# Irreps of a supercell symmetry group, without its full character table?

> I have a tight-binding model of a metal-nitride gate electrode with the rock-salt structure, in a periodic 2 × 2 × 2 supercell of primitive cells. Its symmetry group combines the supercell's translations with the cubic point group. How do I get all irreps of this group from smaller groups, and which degeneracies follow for the nitrogen p levels?

## Answer

Each irrep is fixed by an orbit of wave vectors and an irrep of the point operations that preserve one member of the orbit. The six problems below derive this and then apply it to your supercell.

**Conventions.** $G=A\rtimes B$ is finite, $A$ is abelian and written additively, and representations are complex. The product is
$$(a,b)(a',b')=(a+ba',\,bb').$$
The one-dimensional characters of $A$ are $\chi_k$, and $B$ acts on their labels by $\chi_{bk}(a)=\chi_k(b^{-1}a)$. The orbit of $k$ is $O_k$, its members are called arms, and its stabiliser is $B_k=\{b\in B: bk=k\}$. Spin is left out.

### Problem 1: Why do orbits appear?

Let $v$ be a vector in a representation $D$ of $G$ with $D(a,1)v=\chi_k(a)v$ for all $a$. How does $D(0,b)v$ transform under $A$?

**Solution.** Since $(a,1)(0,b)=(0,b)(b^{-1}a,1)$,
$$D(a,1)D(0,b)v=D(0,b)D(b^{-1}a,1)v=\chi_{bk}(a)\,D(0,b)v .$$
So $b$ carries the $k$ subspace to the $bk$ subspace. A representation containing $k$ therefore contains the whole orbit, while $B_k$ maps the $k$ subspace to itself.

### Problem 2: Build a representation from $k$ and $\rho$

Let $\rho$ be an irrep of $B_k$ on a space $W$. Construct a representation of $G$ and find its dimension.

**Solution.** Choose $r_i\in B$ with $k_i=r_ik$, one for each arm. On vectors $|i,w\rangle$ with $w\in W$, define
$$D(a,b)|i,w\rangle=\chi_{k_j}(a)\,|j,\rho(r_j^{-1}br_i)w\rangle,\qquad k_j=bk_i .$$
The argument of $\rho$ lies in $B_k$, because $r_j^{-1}br_ik=r_j^{-1}k_j=k$.

To check the product, apply $(a',b')$ and then $(a,b)$, taking arm $i$ to $j$ and then to $l$. The factors of $\rho$ multiply to $\rho(r_l^{-1}bb'r_i)$. The phases give
$$\chi_{k_l}(a)\chi_{k_j}(a')=\chi_{k_l}(a)\chi_{k_l}(ba')=\chi_{k_l}(a+ba'),$$
since $k_j=b^{-1}k_l$. This is the action of $(a,b)(a',b')$. Counting basis vectors,
$$\dim D=|O_k|\dim\rho .$$

### Problem 3: Is it irreducible?

Compute the inner product of the traces of two such representations, using one fixed representative $k$ for each orbit.

**Solution.** An arm contributes to the trace when $b$ leaves it in place:
$$X_{k,\rho}(a,b)=\sum_{i:\,bk_i=k_i}\chi_{k_i}(a)\,\operatorname{tr}\rho(r_i^{-1}br_i).$$
In the inner product
$$\langle X_{k,\rho},X_{k',\rho'}\rangle=\frac1{|A||B|}\sum_{a,b}X_{k,\rho}^*X_{k',\rho'}$$
the sum over $a$ gives $|A|$ for equal arms and zero for different arms. Two different orbits share no arm, so their inner product vanishes.

For the same orbit, $b$ runs over the stabiliser of $k_i$, and $r_i^{-1}br_i$ then runs over $B_k$. Orthogonality of the irreps of $B_k$ leaves
$$\frac{1}{|B|}\,|O_k|\,|B_k|\,\delta_{\rho\rho'}=\delta_{\rho\rho'},$$
because $|O_k||B_k|=|B|$. Here $\delta_{\rho\rho'}$ is 1 for equivalent irreps and 0 otherwise. Every $D$ is thus irreducible, and different labels give inequivalent irreps.

### Problem 4: Are any irreps missing?

**Solution.** Sum the squared dimensions over all labels. For the group $B_k$, $\sum_\rho(\dim\rho)^2=|B_k|$, so
$$\sum_{\text{orbits}}\sum_\rho |O_k|^2(\dim\rho)^2
=\sum_{\text{orbits}}|O_k|^2|B_k|
=|B|\sum_{\text{orbits}}|O_k|=|A||B| .$$
The last step uses that $A$ has $|A|$ characters. Since the squared dimensions of all irreps of $G$ also sum to $|G|=|A||B|$, the list is complete.

### Problem 5: List the irreps for the rock-salt supercell

The rock-salt structure is an assumption of the model. Let $\Lambda$ be its face-centred cubic lattice with cubic edge $a_0$ and primitive vectors
$$\mathbf a_1=\tfrac{a_0}{2}(0,1,1),\quad \mathbf a_2=\tfrac{a_0}{2}(1,0,1),\quad \mathbf a_3=\tfrac{a_0}{2}(1,1,0).$$

**Solution.** Put the origin on a nitrogen site. The space group is then $\Lambda\rtimes O_h$. The supercell identifies translations that differ by a vector of $2\Lambda$, which $O_h$ maps to itself, so
$$G=(\Lambda/2\Lambda)\rtimes O_h .$$
Here $|A|=8$. The group $O_h$ consists of the signed permutations of three axes and has 48 elements, so $|G|$ is 384.

With $\chi_{\mathbf k}(\mathbf a)=e^{i\mathbf k\cdot\mathbf a}$, the allowed $\mathbf k$ are half reciprocal-lattice vectors, taken modulo reciprocal-lattice vectors. Hence $\mathbf k$ and $-\mathbf k$ are the same label. The eight labels form three orbits:

- $\Gamma$: $\mathbf k=0$, one arm.
- X: $\mathbf k=\frac{2\pi}{a_0}(0,0,1)$ and its permutations, three arms.
- L: $\mathbf k=\frac{\pi}{a_0}(\pm1,\pm1,\pm1)$ up to overall sign, four arms.

The stabilisers are $O_h$, $D_{4h}$ and $D_{3d}$. Multiplying the dimensions of their irreps by the number of arms gives:

| Orbit | Order of $B_k$ | Dimensions of $\rho$ | Dimensions in $G$ | Sum of squares in $G$ |
|---|---|---|---|---|
| $\Gamma$ | 48 | four 1, two 2, four 3 | four 1, two 2, four 3 | 48 |
| X | 16 | eight 1, two 2 | eight 3, two 6 | 144 |
| L | 12 | four 1, two 2 | four 4, two 8 | 192 |

There are 26 irreps, and the last column sums to 384, as Problem 4 requires.

### Problem 6: Find the nitrogen p levels

Take three orthonormal p orbitals on each of the eight nitrogen sites. Find the degeneracies, then the energies for nearest-neighbour hopping within this sublattice.

**Solution.** At a given $\mathbf k$, the three Bloch sums transform under $B_k$ like the vector $(x,y,z)$.

- At $\Gamma$ the vector is irreducible under $O_h$: sign changes separate the axes and permutations connect them.
- At X, with $\mathbf k$ along $z$, it splits into $z$ and $(x,y)$. The pair is irreducible because a mirror separates $x$ from $y$ and a quarter turn exchanges them.
- At L, with $\mathbf k$ along $(1,1,1)$, it splits into that direction and the perpendicular plane. The plane is irreducible because a mirror exchanges the two eigenvectors of the threefold rotation, which have different eigenvalues.

Multiplying by the number of arms,
$$3\times 8=3_\Gamma+(3+6)_{\rm X}+(4+8)_{\rm L}.$$
The five irreps are inequivalent and each occurs once. By Schur's lemma, any Hamiltonian on these orbitals that commutes with $G$ has at most five distinct energies, with these degeneracies unless levels of different irreps coincide.

For the energies, set the on-site energy to zero and assume hopping parameters $V_\sigma=$ 0.5 eV and $V_\pi=$ −0.15 eV, for p orbitals along and perpendicular to the bond. With one vector $\mathbf d$ from each of the six pairs $\pm\mathbf d$ of nearest neighbours, the Bloch matrix is
$$h(\mathbf k)=2\sum_{\mathbf d}\chi_{\mathbf k}(\mathbf d)\left[(V_\sigma-V_\pi)\hat{\mathbf d}\hat{\mathbf d}^{T}+V_\pi \mathbf 1\right].$$
The factor 2 arises because $\mathbf d$ and $-\mathbf d$ have the same phase here. The two sums needed are:

| Point | $\sum\chi_{\mathbf k}(\mathbf d)$ | $\sum\chi_{\mathbf k}(\mathbf d)\hat{\mathbf d}\hat{\mathbf d}^T$ |
|---|---|---|
| $\Gamma$ | $6$ | $2\cdot\mathbf 1$ |
| X, along $z$ | $-2$ | $\operatorname{diag}(0,0,-2)$ |
| L, along $(1,1,1)$ | $0$ | $\mathbf 1-J$ |

Here $J$ is the 3 × 3 matrix of ones, with eigenvalue 3 along $(1,1,1)$ and 0 in the perpendicular plane. The levels, in ascending order for the assumed parameters, are:

| Irrep of $G$ | Energy | Value (eV) | Degeneracy |
|---|---|---|---|
| L, along $\mathbf k$ | $-4(V_\sigma-V_\pi)$ | −2.60 | 4 |
| X, along $\mathbf k$ | $-4V_\sigma$ | −2.00 | 3 |
| X, perpendicular | $-4V_\pi$ | 0.600 | 6 |
| $\Gamma$ | $4V_\sigma+8V_\pi$ | 0.800 | 3 |
| L, perpendicular | $2(V_\sigma-V_\pi)$ | 1.30 | 8 |

The sixfold and eightfold levels are single irreps of the supercell group: two partners at each of three X arms, and two at each of four L arms.

Schur's lemma gave at most five distinct energies, with fixed degeneracies unless levels of different irreps coincide; the plot shows this for the five levels as $V_\pi$ varies at fixed $V_\sigma=$ 0.5 eV, with degeneracies in brackets. The $\Gamma$ level crosses the sixfold X level at $V_\pi=$ −0.167 eV and the eightfold L level at −0.100 eV, and only at these two crossings does the number of distinct energies drop to four in the plotted range.

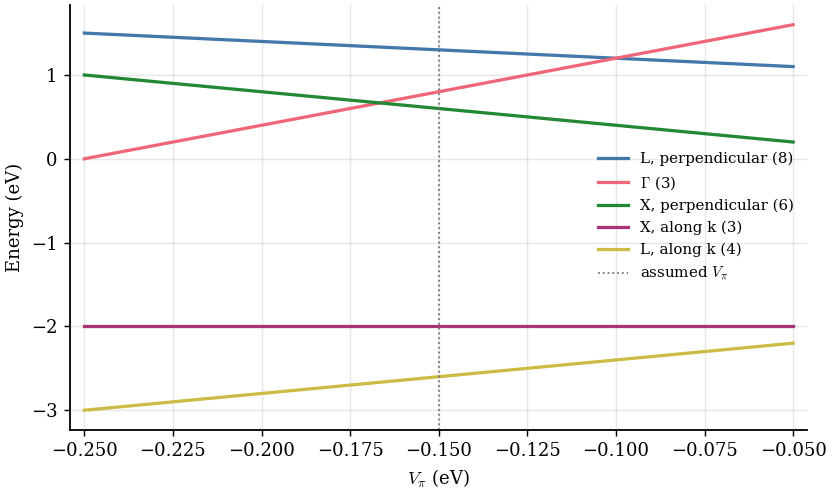

